# Iterative dose correction: how the convergence rate responds to changes

## Statement

A mask pattern is written with a position-dependent dose $D(\mathbf x)$. The model has three premises.

- The deposited energy is the sum of a forward part of weight 1, whose range is short compared with every feature, and a backscattered part of weight $\eta>0$, spread by the normalised Gaussian $g(r)=e^{-r^2/\beta^2}/(\pi\beta^2)$.
- The pattern enters the backscattered part through its coverage $\rho(\mathbf x)$, with $0\le\rho\le\rho_m\le1$. This is the exposed area fraction, averaged over distances long compared with the pitch and short compared with $\beta$. The dose is constant over such distances.
- An edge prints in its intended place when the energy there equals a fixed threshold.

At a straight edge half of the forward spot lies on exposed area, so the energy is proportional to $D/2+\eta\,g*(\rho D)$, where $*$ denotes convolution. Setting this equal to the threshold $C/2$ gives the edge equation

$$D+2\eta KD=C,\qquad Kv=g*(\rho v).\tag{1}$$

It is solved by the iteration

$$D_{n+1}=D_n+\omega\,(C-D_n-2\eta KD_n),\tag{2}$$

with a constant relaxation $\omega>0$. Plain iteration means $\omega=1$. The error $e_n=D_n-D$ is measured in the norm of the scalar product $\langle v,v'\rangle=\int\rho\,v\,v'\,d^2x$, which counts the places where something is written. The domain is either the plane, with $\int\rho\,d^2x$ finite, or one cell of a periodic pattern, with $g$ summed over the periods.

**Theorem.** Let $Ku\le\Lambda u$ for some positive bounded function $u$, and put $a=\eta\Lambda$. The choices $\Lambda=\max(g*\rho)$ and $\Lambda=\rho_m$ are both admissible. Then (1) has a unique solution, and $\|e_{n+1}\|\le q\,\|e_n\|$ with the error factor

$$q=\max\{\,1-\omega,\ \ \omega(1+2a)-1\,\}.\tag{3}$$

Plain iteration has $q=2a$, so its convergence is guaranteed if $2\eta\rho_m<1$. The factor (3) is smallest for

$$\omega_*=\frac1{1+a},\qquad q_*=\frac a{1+a},\tag{4}$$

and $q_*<1$ for every $a$. For uniform coverage and $\Lambda=\rho$ the factor (3) cannot be lowered.

If $q<1$, the error is reduced to a fraction $\varepsilon$ of its starting value in at most

$$n=\left\lceil\frac{\ln(1/\varepsilon)}{\ln(1/q)}\right\rceil\tag{5}$$

steps.

## Question and answers

The baseline is a quartz mask written at 50 kV with the uniform coverage $\rho_0=1/2$. Voltage and substrate enter through $\eta$ and $\beta$, for which the values $\eta_0$ = 0.6 and $\beta_0$ = 10 µm are assumed. All numbers below belong to this model. The target is $\varepsilon$ = 0.001.

At baseline $a_0=\eta_0\rho_0$ = 0.300. Plain iteration has the factor 0.600 and takes 14 steps. The best relaxation, $\omega_0$ = 0.769, has the factor $q_0$ = 0.231 and takes 5 steps.

How does the convergence respond to each of the following changes, made one at a time?

1. **The backscatter ratio changes.** A rise to an assumed 0.8 increases the factor to 0.385 if $\omega_0$ is kept, and to 0.286 if $\omega$ is retuned. A fall to an assumed 0.4 brings no gain at $\omega_0$.
2. **The coverage rises to 1.** Plain iteration diverges. The factor becomes 0.692 at $\omega_0$ and 0.375 after retuning.
3. **The relaxation is off by 10 %.** Either sign slows the iteration. Too large a value adds 1.60 times as much to the factor as too small a value.
4. **A fully exposed stripe is inserted.** Plain iteration still converges for a width of 10 µm and diverges for 30 µm.
5. **The backscatter range doubles.** Nothing changes for uniform coverage. On a Gaussian patch of pattern the plain and the retuned iteration become faster.

## Proof of the theorem

Since $g$ is even, the form

$$\langle v,Kv'\rangle=\iint\rho(\mathbf x)v(\mathbf x)\,g(\mathbf x-\mathbf y)\,\rho(\mathbf y)v'(\mathbf y)\,d^2x\,d^2y$$

is symmetric in $v$ and $v'$. Write $g=g_1*g_1$, where $g_1$ is the normalised Gaussian of range $\beta/\sqrt2$. Then

$$\langle v,Kv\rangle=\int[g_1*(\rho v)]^2\,d^2x\ge0.$$

For the upper bound, insert the inequality

$$2|v(\mathbf x)v(\mathbf y)|\le v(\mathbf x)^2\frac{u(\mathbf y)}{u(\mathbf x)}+v(\mathbf y)^2\frac{u(\mathbf x)}{u(\mathbf y)}$$

into the double integral. Its two terms contribute equally, so

$$\langle v,Kv\rangle\le\int\rho\,v^2\,\frac{Ku}{u}\,d^2x\le\Lambda\|v\|^2.$$

The choice $u=1$ gives $Ku=g*\rho\le\rho_m$, which supplies the two admissible values of $\Lambda$.

Thus $K$ is self-adjoint with its spectrum in $[0,\Lambda]$. The spectrum of $1+2\eta K$ lies in $[1,1+2a]$, so this operator is invertible and (1) has a unique solution. Subtracting that solution from (2) gives

$$e_{n+1}=[1-\omega(1+2\eta K)]\,e_n.$$

By the spectral theorem, the norm of the bracket is the largest modulus of $1-\omega(1+2\eta\lambda)$ over the spectral values $\lambda$ of $K$. This expression falls linearly from $1-\omega$ at $\lambda=0$ to $1-\omega(1+2a)$ at $\lambda=\Lambda$, which proves (3). The first entry of (3) falls with $\omega$ and the second rises. The minimum is therefore at their crossing, which gives (4).

For uniform coverage the waves $\cos(\mathbf k\cdot\mathbf x)$ are eigenfunctions of $K$, with

$$\lambda_k=\rho\,e^{-k^2\beta^2/4}.\tag{6}$$

The value $\lambda=\rho$ is reached at $k=0$, and $\lambda=0$ is approached at large $k$. Both entries of (3) are therefore realised, which completes the proof.

The two entries have a direct meaning. A *fine* error is averaged away by $g$, so a step removes the fraction $\omega$ of it and leaves $1-\omega$. A *smooth* error is corrected at a point and again through the backscatter from the corrected surroundings, so the step overshoots by $\omega(1+2a)-1$. The relaxation (4) balances the two.

## Grid model for the calculations

Let the coverage and the error depend on one coordinate. Take a period of $N$ = 32 cells of width $\ell$ = 2.5 µm, or 80 µm in all. Integrating $g$ over the other coordinate and sampling it gives

$$G_{ij}=\frac{\ell}{\sqrt\pi\,\beta}\sum_{m=-1}^{1}e^{-(i-j+mN)^2\ell^2/\beta^2},\qquad K_{ij}=G_{ij}\rho_j.$$

The matrix $K$ is similar to the symmetric matrix $\sqrt{\rho_i}\,G_{ij}\sqrt{\rho_j}$. Diagonalising the latter gives the eigenvalues $\lambda$ and hence the error factor for any $\omega$.

## 1. The backscatter ratio changes

**Reasoning.** More backscatter increases the overshoot of smooth errors and leaves fine errors as they were. With $\Delta a=\rho_0\Delta\eta>0$, equations (3) and (4) predict

$$\Delta q_{\rm plain}=2\Delta a,\qquad \Delta q_{\omega_0}=\frac{2\Delta a}{1+a_0},\qquad \Delta q_*\simeq\frac{\Delta a}{(1+a_0)^2},\tag{7}$$

the last to first order in $\Delta a$. For the rise to $\eta$ = 0.8 these increments are 0.200, 0.154 and 0.0592. To first order, keeping $\omega_0$ costs $2(1+a_0)$ = 2.60 times as much as retuning.

For $\Delta a<0$ the overshoot shrinks, but fine errors still decay by $1-\omega_0=q_0$ per step. At fixed $\omega_0$ the response is therefore one-sided.

**Calculation.** The table lists the factors from (3), with the step counts (5) in brackets. The eigenvalues of the grid model give the same factors.

| Case | $a$ | Plain | At $\omega_0$ | Retuned $\omega_*$ | Retuned $q_*$ |
|---|---|---|---|---|---|
| Baseline | 0.300 | 0.600 (14) | 0.231 (5) | 0.769 | 0.231 (5) |
| $\eta$ = 0.8 | 0.400 | 0.800 (31) | 0.385 (8) | 0.714 | 0.286 (6) |
| $\eta$ = 0.4 | 0.200 | 0.400 (8) | 0.231 (5) | 0.833 | 0.167 (4) |
| $\rho=1$ | 0.600 | 1.20 (diverges) | 0.692 (19) | 0.625 | 0.375 (8) |

For the higher $\eta$ the retuned factor rises by 0.0549. This is below the first-order prediction because $a/(1+a)$ is concave.

## 2. The coverage rises to 1

**Reasoning.** For uniform patterns $\eta$ and $\rho$ act through their product, so full coverage doubles $a$. The plain factor doubles too, and passes 1 at the coverage $1/(2\eta_0)$ = 0.833. By (7), the factor at $\omega_0$ is $(a_0+2\Delta a)/(1+a_0)$, which stays below 1 as long as $\Delta a<1/2$. Here $\Delta a=a_0$, so that iteration should survive. The retuned factor should grow in the ratio $2(1+a_0)/(1+2a_0)$ = 1.62.

**Calculation.** The last row of the table bears out all three predictions. The solution itself is $D=C/(1+2a)$, so the dose falls from 0.625 $C$ to 0.455 $C$. Started from $D_0=C$, plain iteration has the errors $e_n=(-2a)^ne_0$, which alternate and grow. Its first step gives $D_1=(1-2a)C$ = −0.200 $C$, a negative dose.

How far can $a=\eta\rho$ move from the baseline before each iteration fails? The plot shows the factor (3) for uniform coverage with $\omega=1$, with $\omega_0$ = 0.769 held fixed, and with $\omega$ retuned at every $a$. Plain iteration reaches $q=1$ at $a=1/2$; the factor at $\omega_0$ is flat up to $a_0$ = 0.300 and then rises to 1 at $a$ = 0.800, while the retuned factor stays below 1 throughout.

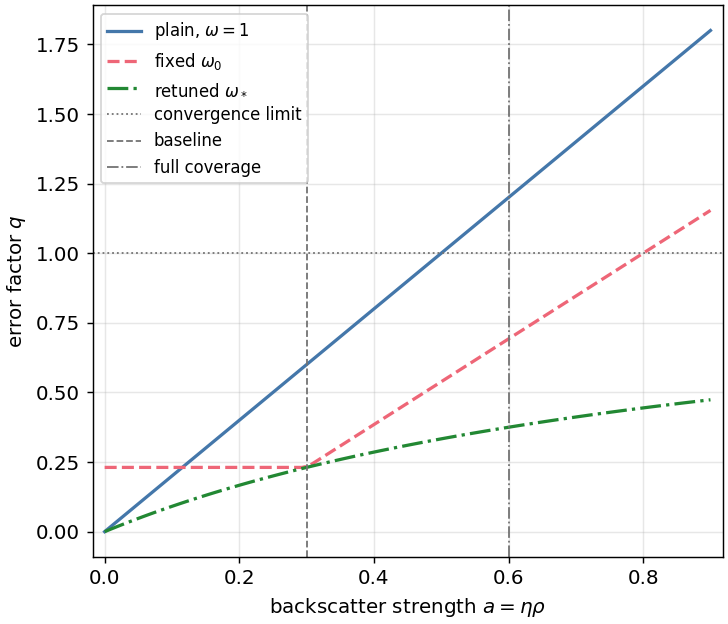

## 3. The relaxation is mis-set

**Reasoning.** Put $\omega=\omega_0(1+\delta)$. The baseline sits at the crossing of the two entries of (3), so either sign of $\delta$ raises the factor. The fine entry has the slope $-1$ in $\omega$ and the smooth entry the slope $1+2a_0$. Hence

$$\Delta q=\frac{|\delta|}{1+a_0}\quad(\delta<0),\qquad \Delta q=\frac{(1+2a_0)\,\delta}{1+a_0}\quad(\delta>0).\tag{8}$$

For $|\delta|$ = 0.1 the predicted increments are 0.0769 and 0.123.

**Calculation.** The grid model gives the factor 0.308 (6 steps) for the smaller relaxation and 0.354 (7 steps) for the larger, in agreement with (8). Every $\delta$ between $-1$ and 0 leaves the iteration convergent. On the other side convergence is lost at $\delta=1/(1+2a_0)$ = 0.625.

## 4. A fully exposed stripe is inserted

**Reasoning.** Take the width $L$ of the stripe larger than the distance over which the coverage is averaged. Then $\rho_m=1$, and the test $2\eta_0\rho_m<1$ fails. That test is sufficient but not necessary, because $\Lambda=\max(g*\rho)$ is admissible as well. With neighbouring stripes left out, the maximum lies at the centre of the stripe and equals

$$\Lambda_L=\rho_0+(1-\rho_0)\,\operatorname{erf}\frac{L}{2\beta}.\tag{9}$$

The largest eigenvalue should thus rise with $L$ from $1/2$ towards 1 and stay below $\Lambda_L$. Plain iteration should converge at least up to the width at which $2\eta_0\Lambda_L=1$, namely 13.7 µm.

**Calculation.** With one stripe per period, the grid model gives the following largest eigenvalues and error factors. The retuned column uses $a=\eta_0\lambda_{\max}$.

| $L$ (µm) | $\Lambda_L$ | $\lambda_{\max}$ | Plain | At $\omega_0$ | Retuned |
|---|---|---|---|---|---|
| 10 | 0.760 | 0.664 | 0.797 | 0.382 | 0.285 |
| 30 | 0.983 | 0.877 | 1.05 | 0.579 | 0.345 |
| 50 | 1.00 | 0.940 | 1.13 | 0.637 | 0.361 |

Plain iteration converges for the narrowest stripe and amplifies the top eigenvector for the other two. For $L$ = 30 µm the mean coverage is 0.688, which is below the critical uniform coverage of section 2. The mean coverage therefore cannot replace $\Lambda$ in the theorem.

The relaxation $1/(1+\eta_0)$, tuned to $\rho_m=1$, guarantees the factor 0.375 for every layout. With the 30 µm stripe, three steps at this relaxation reduce an error confined to one edge cell of the stripe to 0.0433 of its norm. The guaranteed bound is 0.0527.

## 5. The backscatter range doubles

**Reasoning.** In (6) the range appears in the product $k\beta$. Changing it moves the boundary between fine and smooth errors but leaves the ends of the spectrum in place, so the factors for uniform coverage are unchanged.

A finite patch differs, since a longer range carries more backscatter onto unwritten area. Take $\rho=\rho_0e^{-r^2/w^2}$ with $w$ = 20 µm. Gaussians convolve according to

$$g*e^{-r^2/t^2}=\frac{t^2}{t^2+\beta^2}\,e^{-r^2/(t^2+\beta^2)},\tag{10}$$

so $\max(g*\rho)=\rho_0w^2/(w^2+\beta^2)$. Doubling $\beta$ lowers this bound from 0.400 to 0.250. If the largest eigenvalue follows its bound, it and the plain factor should fall in the ratio 0.625.

**Calculation.** Try $u=e^{-r^2/b^2}$. Then $\rho u$ is a Gaussian with $1/t^2=1/w^2+1/b^2$. By (10), $u$ is an eigenfunction if $b^2=t^2+\beta^2$, that is, if $b^4-\beta^2b^2-\beta^2w^2=0$. The positive root is $b^2=\beta^2(1+\sigma)/2$ with $\sigma=\sqrt{1+4w^2/\beta^2}$. The eigenvalue is $\rho_0t^2/b^2=\rho_0(1-\beta^2/b^2)$. Because $u$ is positive, this eigenvalue is an admissible $\Lambda$ and hence the top of the spectrum:

$$\lambda_{\max}=\rho_0\,\frac{\sigma-1}{\sigma+1},\qquad \frac{d\ln\lambda_{\max}}{d\ln\beta}=-\frac2\sigma.\tag{11}$$

The derivative is negative for every patch size and tends to zero for $w\gg\beta$, which recovers the uniform case.

Doubling $\beta$ lowers $\lambda_{\max}$ from 0.305 to 0.191. The ratio 0.627 is within 1 % of the prediction. The plain factor falls from 0.366 to 0.229, and the retuned factor from 0.155 to 0.103. With $\omega$ left at $\omega_0$, the factor (3) stays at $q_0$, because $\lambda_{\max}<\rho_0$ and the fine errors set the rate.